\section*{Injection probability after isotropic redirection}

\subsection*{Statement}

A carrier with charge of magnitude $q$ is heated by a uniform field $E$ in free flights of mean length $\lambda$, so that its kinetic energy $K$ at the end of a flight has the probability density
\begin{equation}
f(K)=\frac{1}{w}\,e^{-K/w},\qquad w=q\lambda E,\qquad K\ge 0 .
\label{eq:f}
\end{equation}
A collision then redirects it isotropically, at fixed energy, in a parabolic band. Let $P$ be the probability that it now moves toward a planar barrier of height $\phi_b$ and that the energy of its motion normal to the barrier exceeds $\phi_b$. Then
\begin{equation}
P=\frac12\left[e^{-b}-\sqrt{\pi b}\,\operatorname{erfc}\sqrt{b}\,\right],
\qquad b=\frac{\phi_b}{w},
\label{eq:closed}
\end{equation}
where $\operatorname{erfc}\xi=(2/\sqrt{\pi})\int_\xi^\infty e^{-t^2}\,dt$. For $w\ll\phi_b$ this becomes
\begin{equation}
P\simeq P_0=\frac{w}{4\phi_b}\,\exp\!\left(-\frac{\phi_b}{w}\right)
=\frac{q\lambda E}{4\phi_b}\,\exp\!\left(-\frac{\phi_b}{q\lambda E}\right).
\label{eq:P0}
\end{equation}
For every $b>0$ the ratio $C=P/P_0$ obeys
\begin{equation}
1-\frac{3}{2b}<C<1 ,
\label{eq:bounds}
\end{equation}
so that $P_0$ is an upper bound on $P$ and exceeds it by less than the fraction $3w/(2\phi_b)$ of $P_0$.

The probability $P$ is counted per redirecting collision and refers to one barrier. The probability of a normal energy above $\phi_b$ with either sense of the normal motion is $2P$. Equations \eqref{eq:closed} and \eqref{eq:bounds} hold under the five premises below, and the replacement of $P$ by $P_0$ requires $b\gg1$ in addition.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \emph{Band.} The carrier moves as a classical particle in a single isotropic parabolic band, $K=p^2/(2m)$, with momentum $\mathbf p$ and effective mass $m>0$. For an electron, $K$ is measured upward from the conduction-band minimum. For a hole, $K$ is measured downward from the valence-band maximum, so that it is positive in both cases.

\item \emph{Geometry and field.} The channel fills the half-space $z<0$ and the insulator the half-space $z>0$. The field is uniform, has magnitude $E$, lies parallel to the interface and extends over the whole of every flight. The $x$ axis points along the force on the carrier, which for a hole is the direction of the field.

\item \emph{Heating.} A flight starts from rest at a point of the channel. In each path element $ds$ it is ended by a collision with probability $ds/\lambda$, where $\lambda$ is independent of the energy and of the path already covered.

\item \emph{Redirection.} The collision that ends the flight leaves $K$ unchanged. The new direction of $\mathbf p$ is distributed uniformly over the unit sphere, independently of $K$ and of the earlier direction.

\item \emph{Barrier.} The interface is a flat, abrupt step of height $\phi_b>0$ in the potential energy of the carrier, and $m$ is the same on both sides. The redirected carrier has no further collision on its way to the step. It counts as injected if it enters $z>0$.
\end{enumerate}

The barrier height $\phi_b$ and the heating parameter $w$ are energies, and $b$ is a pure number. For holes, $\phi_b$ is the valence-band offset: the energy of the valence-band maximum of the channel minus that of the insulator, both taken on the electron energy scale.

\subsection*{Proof}

\paragraph{Step 1: the energy at the end of a flight.}
Let $S(s)$ be the probability that a flight is longer than $s$. By premise 3, a flight that has reached $s$ survives the next element with probability $1-ds/\lambda$, so that
\begin{equation}
\frac{dS}{ds}=-\frac{S}{\lambda},\qquad S(0)=1,\qquad\text{hence}\qquad S(s)=e^{-s/\lambda}.
\label{eq:survival}
\end{equation}
The density of the flight length is $-dS/ds=e^{-s/\lambda}/\lambda$. A carrier that starts from rest moves in a straight line along the force, and after the distance $s$ its kinetic energy equals the work done on it, $K=qEs$. Changing the variable from $s$ to $K$ gives
\begin{equation}
f(K)=\frac{e^{-s/\lambda}}{\lambda}\,\frac{ds}{dK}
=\frac{1}{q\lambda E}\,\exp\!\left(-\frac{K}{q\lambda E}\right),
\label{eq:change}
\end{equation}
which is Eq.~\eqref{eq:f}. This density is normalised to one and has the mean $w$. The probability that the total kinetic energy exceeds the barrier is
\begin{equation}
\int_{\phi_b}^{\infty}f(K)\,dK=e^{-b}.
\label{eq:total}
\end{equation}
By premise 4, the same density describes the energy just after the collision. The remaining steps use premise 3 through Eq.~\eqref{eq:f} and in no other way, so they apply to any population of carriers with that energy density.

\paragraph{Step 2: the condition for crossing.}
By premises 1, 2 and 5, the motion after the collision has the Hamiltonian
\begin{equation}
H=\left[\frac{p_x^2+p_y^2}{2m}-qEx\right]
+\left[\frac{p_z^2}{2m}+\phi_b\,\Theta(z)\right],
\label{eq:H}
\end{equation}
where $\Theta$ is the unit step function. The two brackets depend on separate coordinates and momenta, so each is conserved by itself. Neither the energy of the motion parallel to the interface nor the further work of the field can therefore be spent on climbing the step.

Let $\theta$ be the angle between the new momentum and the $+z$ axis, and put $\mu=\cos\theta$. The normal energy in the channel is
\begin{equation}
K_\perp=\frac{p_z^2}{2m}=K\mu^2 .
\label{eq:normal}
\end{equation}
A carrier with $\mu\le0$ does not reach the interface. A carrier with $\mu>0$ reaches it, and conservation of the second bracket of Eq.~\eqref{eq:H} requires its normal momentum $p_z'$ in the insulator to satisfy $p_z'^2=2m(K_\perp-\phi_b)$. For $K_\perp<\phi_b$ this has no real solution and the carrier is reflected, while for $K_\perp>\phi_b$ it passes. The borderline case has probability zero. The necessary and sufficient condition for injection is thus
\begin{equation}
K>\phi_b\qquad\text{and}\qquad \mu>\mu_c=\sqrt{\frac{\phi_b}{K}} .
\label{eq:cone}
\end{equation}
The admissible directions fill a cone about the $+z$ axis with half-angle $\theta_c=\arccos\mu_c$. The mass has dropped out of this condition.

\paragraph{Step 3: the fraction of directions inside the cone.}
By premise 4, the probability of a set of directions is its solid angle divided by $4\pi$. For $K>\phi_b$ the cone has the probability
\begin{equation}
a(K)=\frac{1}{4\pi}\int_0^{\theta_c}2\pi\sin\theta\,d\theta
=\frac{1-\mu_c}{2}
=\frac12\left(1-\sqrt{\frac{\phi_b}{K}}\,\right),
\label{eq:a}
\end{equation}
and $a(K)=0$ for $K\le\phi_b$. The function $a$ rises from zero at the threshold and tends to $1/2$ as $K\to\infty$. The opposite cone, $\mu<-\mu_c$, has the same solid angle and contains the carriers with $K_\perp>\phi_b$ that move away from the barrier. Counting both cones doubles the probability at every $K$, which proves the statement about $2P$.

\paragraph{Step 4: the average over energy.}
Energy and direction are independent, so the law of total probability gives
\begin{equation}
P=\int_{\phi_b}^{\infty}a(K)\,f(K)\,dK
=\frac12\int_{\phi_b}^{\infty}\left(1-\sqrt{\frac{\phi_b}{K}}\,\right)e^{-K/w}\,\frac{dK}{w}.
\label{eq:average}
\end{equation}
The first term in the parentheses integrates to $e^{-b}$ by Eq.~\eqref{eq:total}. In the second term put $K=wt^2$, so that $dK/w=2t\,dt$, $\sqrt{\phi_b/K}=\sqrt b/t$, and the lower limit is $t=\sqrt b$:
\begin{equation}
\int_{\phi_b}^{\infty}\sqrt{\frac{\phi_b}{K}}\;e^{-K/w}\,\frac{dK}{w}
=2\sqrt b\int_{\sqrt b}^{\infty}e^{-t^2}\,dt
=\sqrt{\pi b}\,\operatorname{erfc}\sqrt b .
\label{eq:second}
\end{equation}
Half the difference of the two terms is Eq.~\eqref{eq:closed}. As $b\to0$ it tends to $1/2$, the probability of moving toward the interface at all.

\paragraph{Step 5: the limit of weak heating and its error.}
Measure the energy above the threshold in units of $w$ by writing $K=\phi_b+wu$. Equation \eqref{eq:average} becomes
\begin{equation}
P=\frac{e^{-b}}{2}\int_0^\infty\left[1-\left(1+\frac ub\right)^{-1/2}\right]e^{-u}\,du .
\label{eq:shifted}
\end{equation}
The square bracket vanishes at $u=0$, is bounded by one, and has the derivative $(1+u/b)^{-3/2}/(2b)$. Integration by parts therefore leaves no boundary term and yields
\begin{equation}
P=\frac{e^{-b}}{4b}\,C(b),\qquad
C(b)=\int_0^\infty\left(1+\frac ub\right)^{-3/2}e^{-u}\,du .
\label{eq:C}
\end{equation}
The factor in front of $C$ is $P_0$, so this integral is the ratio $P/P_0$.

To bound it, consider $h(y)=(1+y)^{-3/2}$ for $y>0$. This function is smaller than one, and it has $h(0)=1$ and $h'(0)=-3/2$. Its second derivative $\tfrac{15}{4}(1+y)^{-7/2}$ is positive, and its third derivative $-\tfrac{105}{8}(1+y)^{-9/2}$ is negative. Taylor's theorem with the Lagrange remainder, taken at first and at second order, then gives
\begin{equation}
1-\frac32\,y<h(y)<1-\frac32\,y+\frac{15}{8}\,y^2 .
\label{eq:taylor}
\end{equation}
Set $y=u/b$, multiply by $e^{-u}$ and integrate, using $\int_0^\infty u^k e^{-u}\,du=k!$ for $k=0,1,2$. The result is
\begin{equation}
1-\frac{3}{2b}<C(b)<1-\frac{3}{2b}+\frac{15}{4b^2}.
\label{eq:sharp}
\end{equation}
The same integration applied to $h<1$ gives $C<1$, which completes Eq.~\eqref{eq:bounds}. Both bounds in Eq.~\eqref{eq:bounds} tend to one as $b\to\infty$, and this proves Eq.~\eqref{eq:P0}.

How large must $b$ be before $P_0$ can replace $P$? The plot shows the exact ratio $C=P/P_0$, which depends on $b$ alone, between the two bounds of Eq.~\eqref{eq:sharp}, which close in on it as $b$ grows. The ratio is only 0.63 at $b=2$, reaches 0.91 at the value $b=15$ of the numerical illustration below, and approaches one slowly, with $1-C\simeq 3/(2b)$.

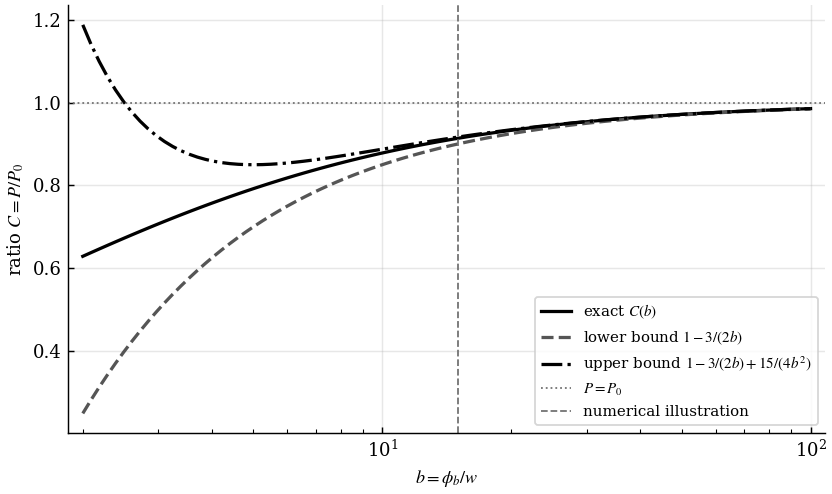

The prefactor of $P_0$ can be read from the opening of the cone. Equation \eqref{eq:a} has the slope $1/(4\phi_b)$ at the threshold, so that $a\simeq(K-\phi_b)/(4\phi_b)$ to first order in the excess energy. Among the carriers with $K>\phi_b$, the variable $u$ has the density $e^{-u}$, and the mean excess energy is $w$. The linearised cone thus admits the fraction $w/(4\phi_b)$ of the population $e^{-b}$ of Eq.~\eqref{eq:total}.

\subsection*{Consequences}

\paragraph{Sensitivity to the field.}
When Eq.~\eqref{eq:closed} is differentiated, the derivative of the error function cancels that of the exponential, leaving
\begin{equation}
\frac{dP}{db}=-\frac14\sqrt{\frac{\pi}{b}}\,\operatorname{erfc}\sqrt b<0 .
\label{eq:slope}
\end{equation}
At fixed $\lambda$ and $\phi_b$ the parameter $b$ is proportional to $1/E$, so $P$ rises monotonically with the field. Define the local field exponent $n=d\ln P/d\ln E=-(b/P)\,dP/db$. Inserting $\sqrt{\pi b}\,\operatorname{erfc}\sqrt b=e^{-b}-2P$ from Eq.~\eqref{eq:closed} and $e^{-b}/(4P)=b/C$ from Eq.~\eqref{eq:C} gives
\begin{equation}
n=\frac{e^{-b}-2P}{4P}=\frac{b}{C}-\frac12 .
\label{eq:n}
\end{equation}
By Eq.~\eqref{eq:sharp}, $b(1-C)\to3/2$ as $b\to\infty$. Hence $n-b=b(1-C)/C-1/2$ tends to one, and $n\simeq\phi_b/w+1$ for weak heating.

\paragraph{Energy of the injected carriers.}
Conditional on injection, the energy at redirection has the density $a(K)f(K)/P$, whose mean is denoted by $\bar K$. The function $a$ does not contain $w$, and Eq.~\eqref{eq:f} gives $w\,\partial f/\partial w=(K/w-1)f$. Differentiating Eq.~\eqref{eq:average} under the integral sign and dividing by $P$ therefore yields $n=\bar K/w-1$, or
\begin{equation}
\bar K=(n+1)\,w=\frac{\phi_b}{C}+\frac w2 .
\label{eq:mean}
\end{equation}
For weak heating, the injected carriers thus have the mean energy $\bar K\simeq\phi_b+2w$ at redirection.

Let $Q(r)$ be the fraction of the injected carriers that had $K>\phi_b+rw$, with $r>0$. It is obtained by starting the integral in Eq.~\eqref{eq:shifted} at $u=r$ and dividing by $P$. The square bracket in that integral is smaller than $u/(2b)$, because it starts from zero and its derivative is smaller than $1/(2b)$ for $u>0$. It follows that
\begin{equation}
Q(r)<\frac{1}{C}\int_r^\infty u\,e^{-u}\,du=\frac{(1+r)\,e^{-r}}{C}.
\label{eq:tail}
\end{equation}

\subsection*{Numerical illustration: holes at the SiO$_2$ valence-band barrier}

Consider a model p-channel transistor in which holes in one parabolic band face the valence-band step of an SiO$_2$ gate oxide. Take an assumed barrier height $\phi_b=4.5$~eV, an assumed mean free path $\lambda=5$~nm and a lateral field $E=0.06$~V/nm. All the values that follow belong to this model.

The heating parameter is $w=0.300$~eV, so that $b=15$. A hole reaches the barrier energy after a flight of $\phi_b/(qE)=75$~nm, and by Eq.~\eqref{eq:total} the probability of a longer flight is $e^{-b}=3.06 \times 10^{-7}$. The limiting form \eqref{eq:P0} and the closed form \eqref{eq:closed} give
\begin{equation}
P_0=5.10 \times 10^{-9},\qquad P=4.66 \times 10^{-9}.
\label{eq:numbers}
\end{equation}
Their ratio is $C=0.9136$, which lies between the bounds $0.9000$ and $0.9167$ of Eq.~\eqref{eq:sharp}. Of the holes whose total kinetic energy exceeds the barrier, $1.52$\,\% are redirected into the cone and injected.

By Eq.~\eqref{eq:mean}, the injected holes have the mean energy $\bar K=5.08$~eV at redirection, and at this energy the cone has a half-angle of $19.7$ degrees. With $r=5$, Eq.~\eqref{eq:tail} shows that less than $4.4$\,\% of them had an energy above $6$~eV, which corresponds to a flight longer than $100$~nm.

The local field exponent of Eq.~\eqref{eq:n} is $n=15.9$. Raising the field from $0.06$ to $0.066$~V/nm lowers $b$ to $13.6$ and raises the injection probability of Eq.~\eqref{eq:closed} to $1.99 \times 10^{-8}$, which is $4.27$ times its former value.